# The peak of a running Green-Kubo integral

The thermal conductivity $\kappa$ can be obtained by integrating the equilibrium correlation of the energy flux over time, in the limit of long waves. For a flux wave of finite period $L$ this integral eventually falls back to zero. In the gas drawn below, it first rises to a single maximum, which lies short of the value that gives $\kappa$. How far short it lies, and when it occurs, follows from two times.

The curves are computed for a model phonon gas with silicon-like numbers: one speed $v$, and one mean time $\tau$ after which a phonon loses its direction. Real silicon has a broad spread of phonon paths.

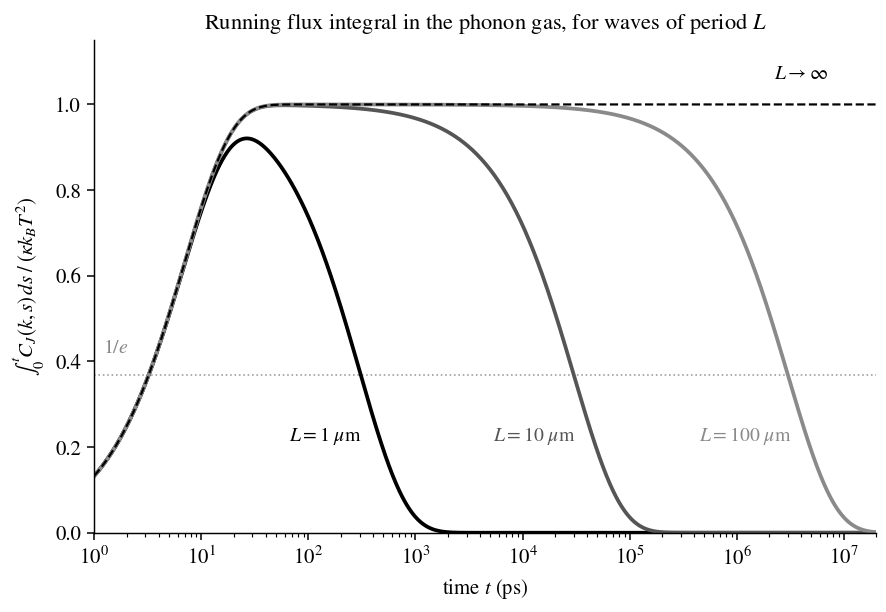

## Derivation

Let $C_J(k,t)$ be the flux correlation per volume at wavenumber $k=2\pi/L$, and let $R(t)$ be its running integral divided by $\kappa k_BT^2$, the quantity on the vertical axis.

**Early times.** The flux has not yet noticed that the wave is finite. It forgets its direction exponentially, so

$$R\simeq 1-e^{-t/\tau}.$$

**Late times.** Energy conservation makes $R$ proportional to the rate at which the energy correlation decays. With diffusivity $D$, this gives

$$R\simeq e^{-t/t_L},\qquad t_L=\frac{1}{Dk^2}=\frac{L^2}{4\pi^2D}.$$

For $t_L\gg\tau$, one expression joins both limits, with errors of order $\tau/t_L$:

$$R(t)\simeq e^{-t/t_L}-e^{-t/\tau}.$$

At the maximum the derivative vanishes:

$$\frac{1}{\tau}e^{-t^*/\tau}=\frac{1}{t_L}e^{-t^*/t_L}.$$

The exponential on the right is still close to one, so to leading order

$$t^*\simeq\tau\ln\frac{t_L}{\tau},\qquad 1-R(t^*)\simeq\frac{\tau}{t_L}\ln\frac{t_L}{\tau}.$$

The fall moves as $L^2$, but the peak moves only as $\ln L$. $\square$

## Test

Take both times from the figure. The dashed curve reaches $1-1/e\approx0.63$ at about 7 ps, which is $\tau$. The black curve meets the dotted line on its falling side at about 300 ps, which is $t_L$ for $L=1\ \mu$m. Then

$$t^*\simeq7\ln\frac{300}{7}\approx26\ \text{ps},\qquad R(t^*)\simeq1-\frac{7}{300}\ln\frac{300}{7}\approx0.91.$$

Compare this point with the top of the black curve. The small difference in height is within the expected error of order $\tau/t_L\approx0.02$.

Now follow the dotted line to the falling sides of the other two curves. Count the decades between neighbouring crossings: since $L$ grows by one decade each time, that count is the exponent in $t_L\propto L^n$.

The peak also marks a change of sign. Where $R$ turns downward, $C_J$ becomes negative. A spontaneous flux has piled up energy in parts of the wave, and diffusion now carries it back. This return flux is weak, but it lasts so long that its area cancels the whole initial rise.

## A new case

Suppose the phonons keep their speed but travel twice as far between collisions. The conductivity doubles. What happens to the peak at $L=1\ \mu$m, and which period restores its present height?

Since $D=v^2\tau/3$, the mean free path $\Lambda=v\tau$ gives

$$\frac{\tau}{t_L}=Dk^2\tau=\frac{(k\Lambda)^2}{3}.$$

Doubling $\Lambda$ makes $\tau=14$ ps and $t_L\approx150$ ps. The ratio $t_L/\tau$ drops from about 43 to 11: the better conductor has less room for a plateau, and its peak is lower.

The height returns at $L=2\ \mu$m, where $k\Lambda$ has its old value. This holds beyond the approximation above, because with lengths measured in $\Lambda$ and times in $\tau$ the gas has no other parameter. The new curve is therefore the black one, shifted rigidly to the right by a factor of two in time.